# Floating SOI body discharging through its source junction: nanoseconds or milliseconds?

**Question.** The floating body of a fully depleted SOI transistor has a capacitance of 10⁻¹⁵ F. It starts at 0.6 V forward bias and can lose charge through the source junction alone, with

$$I(V)=I_0\left[e^{V/(m v_T)}-1\right],\qquad v_T=\frac{k_BT}{e},$$

and $I_0=$ 10⁻¹⁵ A. I assume a temperature of 300 K and an ideality factor $m=$ 1.2.

Dividing the initial charge by the initial current gives 2.39 ns. The zero-bias resistance of the diode times the capacitance gives 31.0 ms. Which one is the discharge time? And what is the smallest model that gives the whole decay in closed form?

---

**Answer.** Neither time describes the whole decay of $V$. One circuit node is enough to see why: the voltage decays nonlinearly, but a simple function of it decays as a single exponential, with the longer of your two times as its time constant.

## The one-node model

Let $V$ be the body potential minus the source potential, and count $I$ as positive when it flows from body to source. The premises are:

- The gate, drain, source and back gate stay at fixed potentials.
- The body charge, measured from its value at $V=0$, is $Q=CV$ with constant $C$.
- The source junction follows the static diode law above, and no other current reaches the body.

Charge conservation then gives

$$C\frac{dV}{dt}=-I_0\left[e^{V/(m v_T)}-1\right],\qquad V(0)=V_0 .$$

Define

$$u=1-e^{-V/(m v_T)},\qquad \tau=\frac{C\,m v_T}{I_0}.$$

Differentiating $u$ and inserting the charge balance,

$$\frac{du}{dt}=\frac{e^{-V/(m v_T)}}{m v_T}\frac{dV}{dt}
=-\frac{1}{\tau}\left[1-e^{-V/(m v_T)}\right]=-\frac{u}{\tau}.$$

So the model has one node and one linear mode, $u(t)=u_0e^{-t/\tau}$ with $u_0=1-e^{-V_0/(m v_T)}$. Solving for the voltage,

$$\boxed{V(t)=-m v_T\ln\left[1-\left(1-e^{-V_0/(m v_T)}\right)e^{-t/\tau}\right]}$$

The time needed to fall from $V_0>0$ to a voltage $V_1$ with $0<V_1<V_0$ follows by inversion:

$$t(V_1)=\tau\ln\frac{1-e^{-V_0/(m v_T)}}{1-e^{-V_1/(m v_T)}} .$$

For $V_1=V_0/2$ the numerator factorises as a difference of squares, which leaves

$$t_{1/2}=\tau\ln\left[1+e^{-V_0/(2m v_T)}\right].$$

Half the charge is gone after 1.96 × 10⁻⁶ s, but reaching 1 mV takes 107 ms.

## Early stage: logarithmic

While $V\gg m v_T$, the $-1$ in the diode law is small beside the exponential. Dropping it gives an equation with the solution

$$V_{\log}(t)=V_0-m v_T\ln\left(1+\frac{t}{t_0}\right),\qquad t_0=\tau e^{-V_0/(m v_T)} .$$

Here $t_0=$ 0.124 ns. For $t\gg t_0$ this voltage falls by $m v_T\ln 10=$ 71.4 mV per decade of time.

The error of this step can be bounded. Write $s=t/\tau$ and $\varepsilon=e^{-V_0/(m v_T)}$. The bracket in the boxed law is

$$A=1-e^{-s}+\varepsilon e^{-s}=e^{-s}\left(e^s-1+\varepsilon\right),$$

whereas the logarithmic law has $s+\varepsilon$ in its place. From $1-e^{-s}\le s$ and $e^{-s}\le1$ follows $A\le s+\varepsilon$. From $e^s-1\ge s$ follows $A\ge e^{-s}(s+\varepsilon)$. Taking logarithms,

$$0\le V(t)-V_{\log}(t)\le m v_T\frac{t}{\tau}=\frac{I_0t}{C}.$$

The upper bound is the voltage that the omitted constant current $I_0$ would supply in the time $t$.

This also settles your shorter estimate. At 2.39 ns the body still sits at 507 mV, because the current drops as soon as the voltage does.

## Late stage: exponential

Put $w=u_0e^{-t/\tau}$, so that $V=-m v_T\ln(1-w)$. For $0\le w<1$, comparing the series $\sum_{n\ge1} w^n/n$ with its first term and with $\sum_{n\ge1} w^n$ gives

$$m v_T\,w\le V(t)\le m v_T\frac{w}{1-w}.$$

Both bounds approach each other as $w\to0$, and the tail is

$$V_{\rm tail}(t)=m v_T\left(1-e^{-V_0/(m v_T)}\right)e^{-t/\tau}.$$

Its time constant is your longer estimate: the zero-bias resistance is $m v_T/I_0$, and multiplying it by $C$ gives $\tau$.

## Numbers for this body

| $t$ (s) | $V$ (mV) | $V_{\log}$ (mV) | $V_{\rm tail}$ (mV) |
|---|---|---|---|
| 10⁻⁹ | 531.53 | 531.53 | 31.02 |
| 10⁻⁶ | 320.84 | 320.84 | 31.02 |
| 10⁻³ | 107.05 | 106.55 | 30.04 |
| 10⁻² | 39.99 | 35.12 | 22.47 |
| 10⁻¹ | 1.26 | -36.31 | 1.24 |

The logarithmic law crosses zero at $t=\tau-t_0$ and is negative afterwards, while the full law stays positive. The two time scales $t_0$ and $\tau$ are 8.40 decades apart, since $\tau/t_0=e^{V_0/(m v_T)}$.

The full law stays on the logarithmic law for most of the decay and joins the exponential tail only at the end, while the logarithmic law drops below zero near $t=\tau=$ 31.0 ms. Plotted is the body voltage against time on a logarithmic axis, with $V_0=$ 0.6 V, $C=$ 10⁻¹⁵ F, $I_0=$ 10⁻¹⁵ A, $m=$ 1.2 and a temperature of 300 K held fixed. The vertical line marks $t_0$, where the logarithmic fall begins.

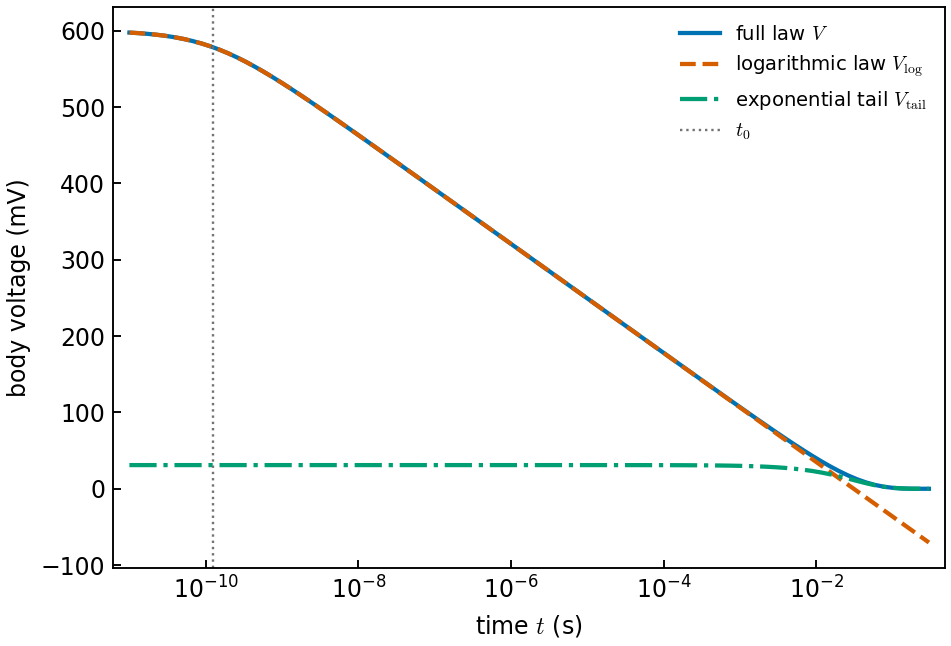

## Comparison with the general charge balance

For any capacitance $C(V)>0$ and any discharge current $I(V)>0$ between $V_1$ and $V_0$, separating variables gives

$$t(V_1)=\int_{V_1}^{V_0}\frac{C(V)}{I(V)}\,dV .$$

The one-node model is the case of constant $C$ and a single diode. With $x=V/(m v_T)$ the integral closes because

$$\int\frac{dx}{e^x-1}=\ln\left(1-e^{-x}\right)+\text{const}.$$

Numerical integration down to 1 mV gives 107.05 ms, and the closed formula gives 107.05 ms.

The boxed law also shows what the body remembers of its start. Let $V_\infty(t)=-m v_T\ln(1-e^{-t/\tau})$ be the limit $V_0\to\infty$. Then

$$V_\infty(t)-V(t)=m v_T\ln\left[1+\frac{e^{-V_0/(m v_T)}}{e^{t/\tau}-1}\right]\le m v_T\frac{t_0}{t}.$$

At 10⁻⁶ s the difference is 0.00383 mV. A higher starting voltage could therefore raise the voltage at that moment by less than this amount.

The boxed law holds for either sign of $V_0$, but the logarithmic stage needs $V_0\gg m v_T$. If instead $|V_0|\ll m v_T$, then $|w|\ll1$ from the start, and the decay is $V\approx V_0e^{-t/\tau}$ throughout.

**In short:** $t_0$ sets when the logarithmic fall begins, $\tau$ sets the exponential end, and $1-e^{-V/(m v_T)}$ follows one exponential from start to finish.